\subsection*{The statement and its premises}

\textbf{Student.} The magnetoconductivity of graphene is supposed to be
\begin{equation}\label{eq:result}
\Delta\sigma(B)=\frac{e^2}{\pi h}\left[F\left(\frac{B}{B_\phi}\right)-F\left(\frac{B}{B_\phi+2B_i}\right)-2F\left(\frac{B}{B_\phi+B_i+B_*}\right)\right],
\end{equation}
where
\begin{equation}\label{eq:defs}
F(z)=\ln z+\psi\left(\frac12+\frac1z\right),\qquad B_k=\frac{\hbar}{4eD\tau_k},\quad k=\phi,i,*.
\end{equation}
But a loop and its reverse make one pair of paths, which suggests one term. Why are there three, two of them negative, and why does $B_i$ come once with a factor 2 and once without?

\textbf{Lecturer.} Each of the two interfering waves carries a valley label with two values. The pair has four states, and one $4\times4$ matrix on those states produces all three terms. Here $\Delta\sigma(B)=\sigma(B)-\sigma(0)$ is the change of the sheet conductivity, $B$ the magnitude of a perpendicular field, $e>0$ the elementary charge, $D$ the diffusion constant and $\psi$ the digamma function. The dephasing time is $\tau_\phi$; the model will define the intervalley time $\tau_i$ and the intravalley time $\tau_*$. We call positive $\Delta\sigma$ weak localisation and negative $\Delta\sigma$ weak antilocalisation.

\textbf{Student.} What do you assume about the sheet?

\textbf{Lecturer.} Our model of graphene is an infinite sheet with two valleys, $K$ and $K'$, in a basis where both have the Hamiltonian $v\,\mathbf{\Sigma}\cdot\mathbf{p}$, with speed $v$ and momentum $\mathbf{p}$. The Pauli matrices $\Sigma_a$ act on the sublattice, and a second set $\Lambda_a$ acts on the valley. Spin is a twofold degeneracy, and interactions enter through $\tau_\phi$ alone. The electrons are degenerate and diffuse, with a mean free path much longer than their Fermi wavelength. The transport time $\tau_{\rm tr}$ is much shorter than the other three times, and $B\ll B_{\rm tr}=\hbar/(4eD\tau_{\rm tr})$. Under these conditions we take as a premise the semiclassical formula for the leading interference correction,
\begin{equation}\label{eq:premise}
\delta\sigma(B)=-\frac{2e^2D}{\pi\hbar}\int_{\tau_{\rm tr}}^\infty P_B(t)\,W(t)\,e^{-t/\tau_\phi}\,dt .
\end{equation}
$P_B(t)$ is the return probability per unit area after a time $t$, with each loop weighted by its magnetic phase. $W(t)$ is the interference between a loop and its reverse, summed over internal states and normalised to $W=1$ for one spin-degenerate valley of scalar waves.

\subsection*{Two valleys on one loop}

\textbf{Student.} Then two valleys should give $W=2$ if the scattering neither mixes nor distinguishes them.

\textbf{Lecturer.} With no valley-dependent scattering at all, they give $W=-2$. A conduction electron moving at the angle $\theta$ has the sublattice spinor $\chi(\theta)=(e^{-i\theta/2},e^{i\theta/2})/\sqrt2$. The overlap of the spinors before and after a deflection by $\Delta\theta$ is $\cos(\Delta\theta/2)$, the same for either sense of turning. A backscattering loop turns the direction through an angle $\Theta$ that is an odd multiple of $\pi$. Its reverse starts in the same direction and turns through $-\Theta$. The two final angles differ by an odd multiple of $2\pi$, and $\chi(\theta+2\pi)=-\chi(\theta)$. Each valley therefore contributes $-1$, which is the Berry phase $\pi$.

\textbf{Student.} That makes every loop antilocalising. Where can a positive term come from?

\textbf{Lecturer.} It comes from rotations of the valley spinor. In the model, each step $j$ along a path multiplies that spinor by a random unitary matrix $U_j$ of determinant 1. The steps are independent of each other and of the shape of the path, and the whole loop gives $U=U_N\cdots U_1$. Time reversal is $\Sigma_y\Lambda_y$ combined with complex conjugation, so it reverses $\mathbf{p}$ and every $\Sigma_a$ and $\Lambda_a$.

\textbf{Student.} If it reverses $\Lambda_a$, a perturbation that rotates the valley breaks time reversal.

\textbf{Lecturer.} We take the valley-dependent disorder to consist of products $\Sigma_a\Lambda_b$, in which the two signs cancel. Time reversal then fixes the valley amplitude of the reversed loop to be $\tilde U=\Lambda_yU^{T}\Lambda_y$, which equals $U^{-1}$ for a $2\times2$ matrix of determinant 1. The reversed wave meets the opposite rotations in the opposite order. Summing over initial and final valleys, and including the sublattice sign, gives
\begin{equation}\label{eq:W}
W(t)=-\langle\mathrm{tr}(\tilde U^\dagger U)\rangle=-\langle\mathrm{tr}\,U^2\rangle ,
\end{equation}
where the angle brackets average over the rotations. For $U=1$ this is $-2$, but for a rotation through $\pi$ we have $U^2=-1$ and the weight is $+2$.

\subsection*{The four-state model}

\textbf{Student.} Every $U_j$ occurs twice in $U^2$, so you cannot average the steps one by one.

\textbf{Lecturer.} We can in the space of pairs, with the basis $KK$, $KK'$, $K'K$, $K'K'$. Let $S$ exchange the two members of a pair. Then $\mathrm{tr}\,U^2=\mathrm{tr}[S\,(U\otimes U)]$, and $U\otimes U$ is a product of the independent factors $U_j\otimes U_j$. For a step of duration $dt$ take $U_j=\exp(-\frac i2\sum_a\varphi_a\Lambda_a)$, with independent Gaussian angles of zero mean and variances
\begin{equation}\label{eq:var}
\langle\varphi_x^2\rangle=\langle\varphi_y^2\rangle=\frac{2\,dt}{\tau_i},\qquad\langle\varphi_z^2\rangle=\frac{2\,dt}{\tau_*}.
\end{equation}

\textbf{Student.} Those factors of 2 look chosen to fit the answer.

\textbf{Lecturer.} They define the two times. The probability of passing from $K$ to $K'$ in one step is $\langle\varphi_x^2+\varphi_y^2\rangle/4=dt/\tau_i$, so $1/\tau_i$ is the rate of valley flips. The angle $\varphi_z$ flips nothing and shifts the relative phase of the two valley amplitudes. Since $\langle e^{i\varphi_z}\rangle=1-dt/\tau_*$ to first order in $dt$, the rate $1/\tau_*$ measures the loss of that phase and contains no intervalley part.

Now write $U_j\otimes U_j=\exp(-i\sum_a\varphi_aJ_a)$ with $J_a=(\Lambda_a\otimes1+1\otimes\Lambda_a)/2$. The linear term averages to zero and the quadratic term gives $-\Gamma\,dt$. In the limit of short steps $\langle U\otimes U\rangle=e^{-\Gamma t}$, where, with $\gamma_i=1/\tau_i$ and $\gamma_*=1/\tau_*$,
\begin{equation}\label{eq:Gamma}
\Gamma=\gamma_i(J_x^2+J_y^2)+\gamma_*J_z^2=
\begin{pmatrix}
\gamma_i+\gamma_*&0&0&0\\
0&\gamma_i&\gamma_i&0\\
0&\gamma_i&\gamma_i&0\\
0&0&0&\gamma_i+\gamma_*
\end{pmatrix}.
\end{equation}

\textbf{Student.} The corner states are already eigenvectors, and the middle block is diagonalised by the sum and the difference. All four vectors are eigenvectors of $S$ too:
\begin{center}
\begin{tabular}{lcc}
mode & eigenvalue of $\Gamma$ & eigenvalue of $S$\\
\hline
singlet, $(KK'-K'K)/\sqrt2$ & $0$ & $-1$\\
triplet, $(KK'+K'K)/\sqrt2$ & $2\gamma_i$ & $+1$\\
triplet, $KK$ & $\gamma_i+\gamma_*$ & $+1$\\
triplet, $K'K'$ & $\gamma_i+\gamma_*$ & $+1$
\end{tabular}
\end{center}
So equation~\eqref{eq:W} becomes
\begin{equation}\label{eq:weight}
W(t)=-\mathrm{tr}\left(Se^{-\Gamma t}\right)=1-e^{-2\gamma_it}-2e^{-(\gamma_i+\gamma_*)t}.
\end{equation}
But why should one mode survive random scattering without decaying?

\textbf{Lecturer.} On the antisymmetric state, $U\otimes U$ acts as multiplication by $\det U=1$, whatever the rotations were. Its exchange sign cancels the sublattice sign, so the singlet localises, while the three triplet modes keep the sublattice sign and antilocalise. The factor 2 in $2\gamma_i$ is the sum of the diagonal and off-diagonal entries of the middle block. The corner states have no off-diagonal partner and get $\gamma_i$ once.

\textbf{Student.} Could fewer than four modes give the same weight?

\textbf{Lecturer.} Not when $\gamma_i$ and $\gamma_*$ are positive and unequal. The three decay rates are then distinct, and exponentials with distinct rates are linearly independent. Each mode contributes one exponential with coefficient $+1$ or $-1$, so the coefficients $1$, $-1$ and $-2$ require at least four modes.

\subsection*{From four modes to the digamma function}

\textbf{Student.} There is still no field in your matrix, and no digamma function.

\textbf{Lecturer.} Both come from $P_B$. A loop enclosing the flux $\Phi$ and its reverse differ in phase by $2e\Phi/\hbar$. The diffusion operator is therefore $D(-i\nabla+2e\mathbf{A}/\hbar)^2$, with vector potential $\mathbf{A}$, which is the Landau problem for a charge $2e$. Its eigenvalues are $\Omega(n+\frac12)$ with $\Omega=4eDB/\hbar$, and each level holds $2eB/h=\Omega/(4\pi D)$ states per unit area. The geometric series gives
\begin{equation}\label{eq:P}
P_B(t)=\frac{\Omega}{4\pi D}\sum_{n=0}^\infty e^{-\Omega(n+1/2)t}=\frac{1}{4\pi Dt}\,\frac{\Omega t/2}{\sinh(\Omega t/2)} .
\end{equation}
At zero field the last factor is 1. Subtract the zero-field value of equation~\eqref{eq:premise} and write $\sigma_q=e^2/(2\pi^2\hbar)=e^2/(\pi h)$:
\begin{equation}\label{eq:int}
\Delta\sigma=\sigma_q\int_0^\infty\frac{dt}{t}\,g(\Omega t)\,W(t)\,e^{-t/\tau_\phi},\qquad g(u)=1-\frac{u/2}{\sinh(u/2)} .
\end{equation}

\textbf{Student.} You moved the lower limit from $\tau_{\rm tr}$ to zero.

\textbf{Lecturer.} That is the last premise of the model, and we can bound the piece it adds. The partial-fraction expansion of the reciprocal hyperbolic sine gives
\begin{equation}\label{eq:kappa}
\kappa(u)\equiv\frac{g(u)}{u^2}=2\sum_{n=1}^\infty\frac{(-1)^{n+1}}{u^2+4\pi^2n^2},\qquad\kappa(0)=\frac1{24}.
\end{equation}
This series and its derivative with respect to $u^2$ both alternate with terms of decreasing size, so each has the sign of its first term. Hence $\kappa$ is positive and decreasing, and $g(u)\le u^2/24$. Together with $|W|\le2$, this bounds the added piece in magnitude by $\sigma_q(B/B_{\rm tr})^2/24$.

For the integral itself we need Gauss's representation of the digamma function and Frullani's integral, valid for $s>0$ and $a>0$:
\begin{equation}
\psi(s)=\int_0^\infty\left(\frac{e^{-u}}{u}-\frac{e^{-su}}{1-e^{-u}}\right)du,\qquad\ln a=\int_0^\infty\frac{e^{-u}-e^{-au}}{u}\,du .
\end{equation}
Put $a=1/z$ and $s=\frac12+a$, and subtract the second from the first:
\begin{equation}\label{eq:F}
\int_0^\infty\frac{du}{u}\,g(u)\,e^{-u/z}=\psi\left(\frac12+\frac1z\right)+\ln z=F(z).
\end{equation}

\textbf{Student.} Then, with $u=\Omega t$, a mode of total decay rate $\gamma$ contributes $\pm\sigma_qF(\Omega/\gamma)$. The total rates are $1/\tau_\phi$, $1/\tau_\phi+2\gamma_i$ and, twice, $1/\tau_\phi+\gamma_i+\gamma_*$. Since $\Omega\tau_k=B/B_k$, adding rates means adding the fields $B_k$, and the four modes give equation~\eqref{eq:result} term by term.

\subsection*{Comparison with scattering of any strength}

\textbf{Student.} I still distrust the small angles. A scatterer could flip the valley in a single collision, and then equation~\eqref{eq:var} does not describe it.

\textbf{Lecturer.} Then take the general case. Let collisions form a Poisson process of rate $\nu$, each rotating the valley spinor through an angle $\varphi$ of any size about a unit vector $\mathbf{n}$:
\begin{equation}
U_j=\cos\frac\varphi2-i\sin\frac\varphi2\;\mathbf{n}\cdot\mathbf{\Lambda}.
\end{equation}
Assume that their distribution is unchanged by rotations about the valley $z$ axis and by $\varphi\to-\varphi$. Any such matrix, and any product of them, corresponds to a $3\times3$ rotation matrix $R$, and $\mathrm{tr}\,U^2=2\cos\varphi=\mathrm{tr}\,R-1$. Thus $W=1-\mathrm{tr}\langle R\rangle$. Rotations of successive collisions multiply, so the Poisson average is $\langle R\rangle=\exp[-\nu t(1-\bar R)]$, where $\bar R$ is the average for one collision of
\begin{equation}
R_{ab}=\delta_{ab}\cos\varphi+(1-\cos\varphi)\,n_an_b-\sin\varphi\sum_c\epsilon_{abc}n_c .
\end{equation}
The two symmetries remove the off-diagonal elements and make the $x$ and $y$ entries equal. The diagonal entries of $\nu(1-\bar R)$ are then $\gamma_i+\gamma_*$, $\gamma_i+\gamma_*$ and $2\gamma_i$, with
\begin{equation}\label{eq:general}
\gamma_i=\nu\left\langle(1-n_z^2)\sin^2\frac\varphi2\right\rangle,\qquad\gamma_*=2\nu\left\langle n_z^2\sin^2\frac\varphi2\right\rangle .
\end{equation}
The first average is the flip probability per collision, so $\gamma_i$ keeps its meaning. Equation~\eqref{eq:weight} follows unchanged, and with it equation~\eqref{eq:result}. The four-state model with small angles therefore gives the same magnetoconductivity as every distribution of this class that has the same two rates.

\textbf{Student.} Let me test that by counting, with complete flips: $\varphi=\pi$ and $\mathbf{n}$ uniformly distributed in the $xy$ plane, so that $\gamma_i=\nu$ and $\gamma_*=0$. A loop with no flip has weight $-2$ and probability $e^{-\nu t}$. An odd number of flips gives $U^2=-1$ and weight $+2$, with probability $(1-e^{-2\nu t})/2$. A nonzero even number gives a uniformly random rotation about $z$, of mean weight zero. The sum is $1-e^{-2\nu t}-2e^{-\nu t}$, which agrees with equation~\eqref{eq:weight}.

\subsection*{The sign at short dephasing time}

\textbf{Student.} For $\gamma_i>0$ the singlet outlives the other modes. Should localisation not win at small fields, where the long loops count most?

\textbf{Lecturer.} Dephasing cuts off the singlet as well. For $B\ll B_\phi$ replace $g(u)$ by $u^2/24$ in equation~\eqref{eq:int}. The leading term is
\begin{equation}\label{eq:low}
\Delta\sigma\simeq\frac{\sigma_q}{24}\left(\frac{B}{B_\phi}\right)^2C,\qquad C=\frac1{\tau_\phi^2}\int_0^\infty t\,W(t)\,e^{-t/\tau_\phi}\,dt ,
\end{equation}
and the integral is
\begin{equation}\label{eq:C}
C=1-\frac{1}{(1+2\tau_\phi/\tau_i)^2}-\frac{2}{(1+\tau_\phi/\tau_i+\tau_\phi/\tau_*)^2}.
\end{equation}
For finite $\tau_i$, $C$ rises monotonically from $-2$ to $1$ as $\tau_\phi$ grows from zero to infinity. A short enough dephasing time therefore gives antilocalisation. Without intervalley scattering the first two terms cancel, and $C$ is negative for every $\tau_\phi$.

\textbf{Student.} That settles the curvature at zero field. Could a curve that starts downwards turn positive later?

\textbf{Lecturer.} It cannot. For finite $\tau_i$ the weight $W$ rises monotonically from $-2$ to $1$ and vanishes at a single time $t_0$. Since $\kappa$ decreases, the product $W(t)[\kappa(\Omega t)-\kappa(\Omega t_0)]$ is negative on both sides of $t_0$. Inserting this into equation~\eqref{eq:int} gives, for $B>0$,
\begin{equation}\label{eq:bound}
\Delta\sigma<\sigma_q\left(\frac{B}{B_\phi}\right)^2\kappa(\Omega t_0)\,C .
\end{equation}
So $C\le0$ makes $\Delta\sigma$ negative at every field. A curve that starts upwards does change sign: $F(z)-\ln z$ tends to $\psi(\frac12)$ at large $z$, so the bracket in equation~\eqref{eq:result} falls as $-2\ln(B/B_\phi)$ plus a constant. That zero belongs to the model's range if it lies well below $B_{\rm tr}$.

\subsection*{Numbers}

\textbf{Student.} Which of the two cases holds at $T=25$ K?

\textbf{Lecturer.} That depends on the times, which are assumed parameters here, so the numbers are the model's. Assume $D=100$ cm$^2$/s, $\tau_{\rm tr}=0.02$ ps and the dephasing law $1/\tau_\phi=\eta k_BT/\hbar$ with $\eta=0.1$. Then $\tau_\phi=3.06$ ps, $B_\phi=5.39$ mT and $B_{\rm tr}=823$ mT. Take two assumed pairs of valley times, the first with both longer than $\tau_\phi$:
\begin{center}
\begin{tabular}{lcc}
 & set 1 & set 2\\
\hline
$\tau_i$ (ps), assumed & $30$ & $10$\\
$\tau_*$ (ps), assumed & $5$ & $1$\\
$B_i$ (mT) & $0.549$ & $1.65$\\
$B_*$ (mT) & $3.29$ & $16.5$\\
$t_0$ (ps) & $7.13$ & $1.74$\\
$C$ & $-0.372$ & $0.510$
\end{tabular}
\end{center}
In set 1 the weight turns positive later than $\tau_\phi$, and $C$ is negative. In set 2 it turns positive earlier than $\tau_\phi$, and $C$ is positive. In units of $\sigma_q=1.23 \times 10^{-5}$ S, equation~\eqref{eq:result} gives
\begin{center}
\begin{tabular}{cccc}
$B$ (mT) & singlet term & $\Delta\sigma/\sigma_q$, set 1 & $\Delta\sigma/\sigma_q$, set 2\\
\hline
$5$ & $0.0319$ & $-0.0142$ & $0.0150$\\
$10$ & $0.1033$ & $-0.0577$ & $0.0418$\\
$20$ & $0.2742$ & $-0.2036$ & $0.0762$\\
$40$ & $0.5848$ & $-0.5642$ & $0.0493$\\
$80$ & $1.0332$ & $-1.2162$ & $-0.1694$
\end{tabular}
\end{center}

\textbf{Student.} Those entries come from the formula I doubted. Does the time integral over the four modes give the same, and are the fields inside your range?

\textbf{Lecturer.} Numerical integration of equation~\eqref{eq:int} at $20$ mT gives $-0.2036$ for set 1 and $0.0762$ for set 2, in agreement with the third row. The largest field in the table is below a tenth of $B_{\rm tr}$, and there the piece added by moving the lower limit is at most $0.00039\,\sigma_q$. Set 2 changes sign at $51.3$ mT, within the tabulated range. The singlet term is common to both sets, so their whole difference comes from the decay of the three triplet modes.

\textbf{Student.} Then set 1 should localise too if I lengthen the dephasing time by cooling.

\textbf{Lecturer.} It does. With $\tau_i$ and $\tau_*$ held fixed, equation~\eqref{eq:C} vanishes for set 1 at $\tau_\phi=4.92$ ps, which the assumed dephasing law reaches at $15.5$ K. Below that temperature the singlet wins at small fields and the magnetoconductivity starts upwards. At $25$ K the dephasing time is shorter than this threshold, and by inequality~\eqref{eq:bound} set 1 antilocalises at every field in the model's range.

The plot below shows equation~\eqref{eq:result} against the field for both sets at $25$ K, and for set 1 cooled to $5.0$ K with $D$, $\tau_i$ and $\tau_*$ held fixed. At $25$ K set 1 is negative throughout, while set 2 rises to a maximum and crosses zero at $51.3$ mT. The cooled set 1 also starts upwards and then changes sign, as every curve with $C>0$ must.

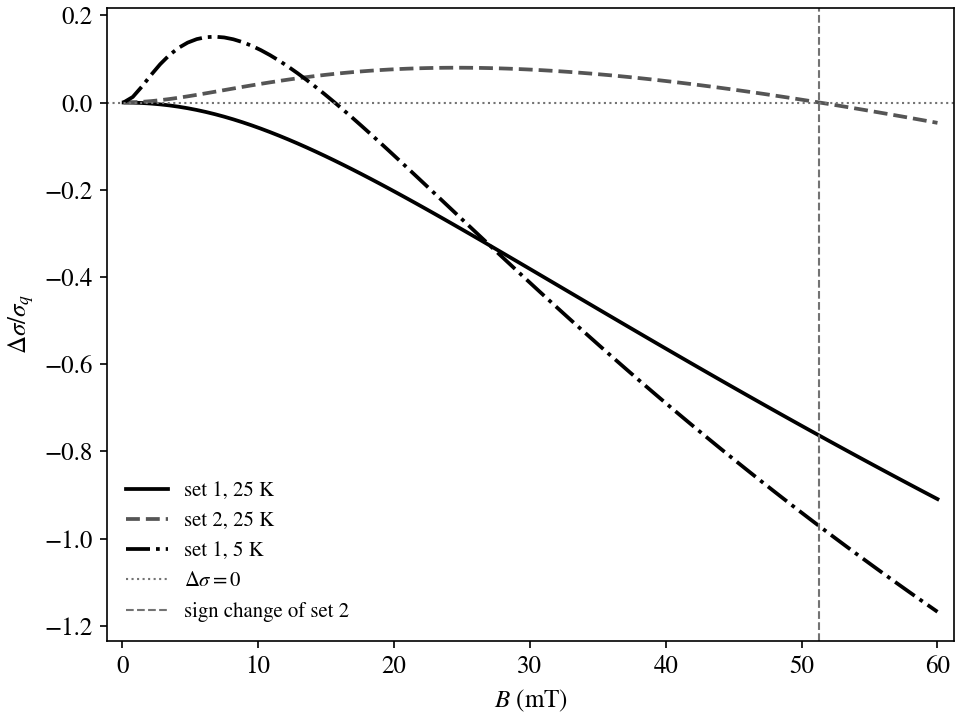

